Dear colleague,

In the model below for Pd seed islands, preopened sites shorten H₂ ligand removal more than proportionally.

MODEL
Let v be the free fraction of an island's sites, with 0 < v₀ < 1 at t = 0; ligands block the rest. H₂ dissociates on two free sites at kv² events per site and unit time. I assume random mixing, constant k, and that each H atom promptly removes one ligand as a volatile product, vacating its own site too. Each event then frees two blocked sites:

dv/dt = 2kv², so 1/v = 1/v₀ − 2kt.

Setting v = 1 gives the clean-off time

t_c = (1 − v₀)/(2kv₀).

At t_c no ligands remain, and the growth law ceases to apply. The pole of the growth law, at t = 1/(2kv₀), lies 1/(2k) later and is never reached.

DIMENSIONS
Only k carries a unit of time, so kt_c depends on v₀ alone. For a pulse of length t, the second dimensionless group is θ = 2kt. Island area drops out because the rate per site is assumed not to depend on it.

LIMITS IN v₀
• Few open sites, v₀ → 0: t_c = (1/(2kv₀))(1 − v₀). The leading time diverges as 1/v₀, and the correction is −1/(2k).
• Few ligands, ε = 1 − v₀ → 0: t_c = (ε + ε² + …)/(2k).

Crossover: going from v₀ to 1/2 takes (1/v₀ − 2)/(2k), and going from 1/2 to 1 takes 1/(2k). These are equal at v₀ = 1/3. Below that value, the wait for a half-open island takes most of t_c.

LIMITS IN k AND t
For small θ at fixed v₀, v = v₀ + v₀²θ + v₀³θ² + …. For θ ≥ 1/v₀ − 1, the island is free of ligands. The crossover is therefore a threshold in the initial open fraction:

v* = 1/(1 + θ).

It tends to 1 − θ + θ² for small θ and to 1/θ − 1/θ² for large θ.

NUMBERS FOR MODEL ISLANDS
Let an H₂ molecule that strikes the surface dissociate with probability sv². With site density N and the ideal-gas impingement rate,

k = sp/(N√(2πmk_BT)).

At fixed s and N, t_c scales as √T/p.

Take T = 473 K, p = 0.1 Pa and a pulse of 0.2 s, with assumed s = 0.1 and N = 1.5 × 10¹⁵ cm⁻². Then k = 56.9 s⁻¹ and θ = 22.8. The following results belong to this model, not to measured Pd.

• Assumed v₀ = 0.01: t_c = 0.870 s. The pulse ends too early, at v = 0.0129.
• Preopened to an assumed v₀ = 0.1: t_c = 0.0791 s. The pulse cleans the island.

Opening 10 times as many sites shortens clean-off by a factor of 11; the factor exceeds the ratio of open fractions because 1 − v₀ also shrinks. The threshold for this pulse is v* = 0.0421. Preopening beyond v* turns an incomplete removal into a complete one without a longer pulse or a higher pressure.

The initial free fraction v₀ is varied in the plot of t_c and its leading term 1/(2kv₀), with T = 473 K, p = 0.1 Pa, s = 0.1 and N = 1.5 × 10¹⁵ cm⁻² held fixed. The t_c curve crosses the pulse length of 0.2 s at v*, so islands to the right of the crossing are cleaned within the pulse. As v₀ grows, t_c drops increasingly below the leading term, which is why preopening shortens removal more than proportionally.

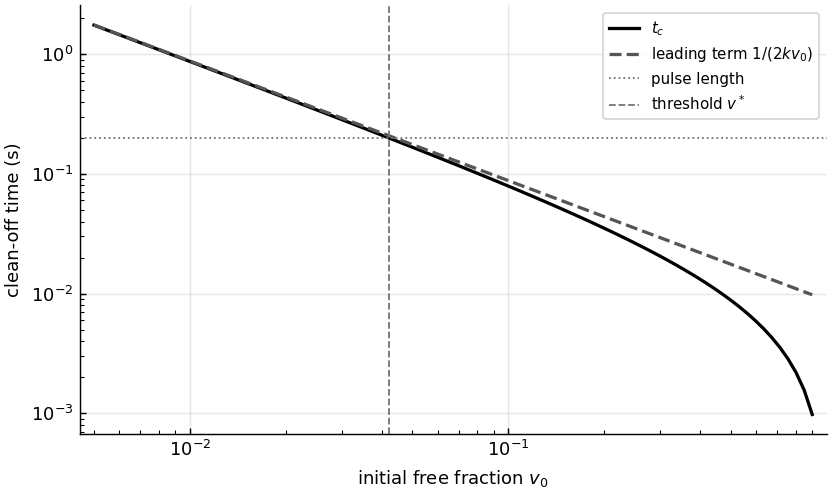

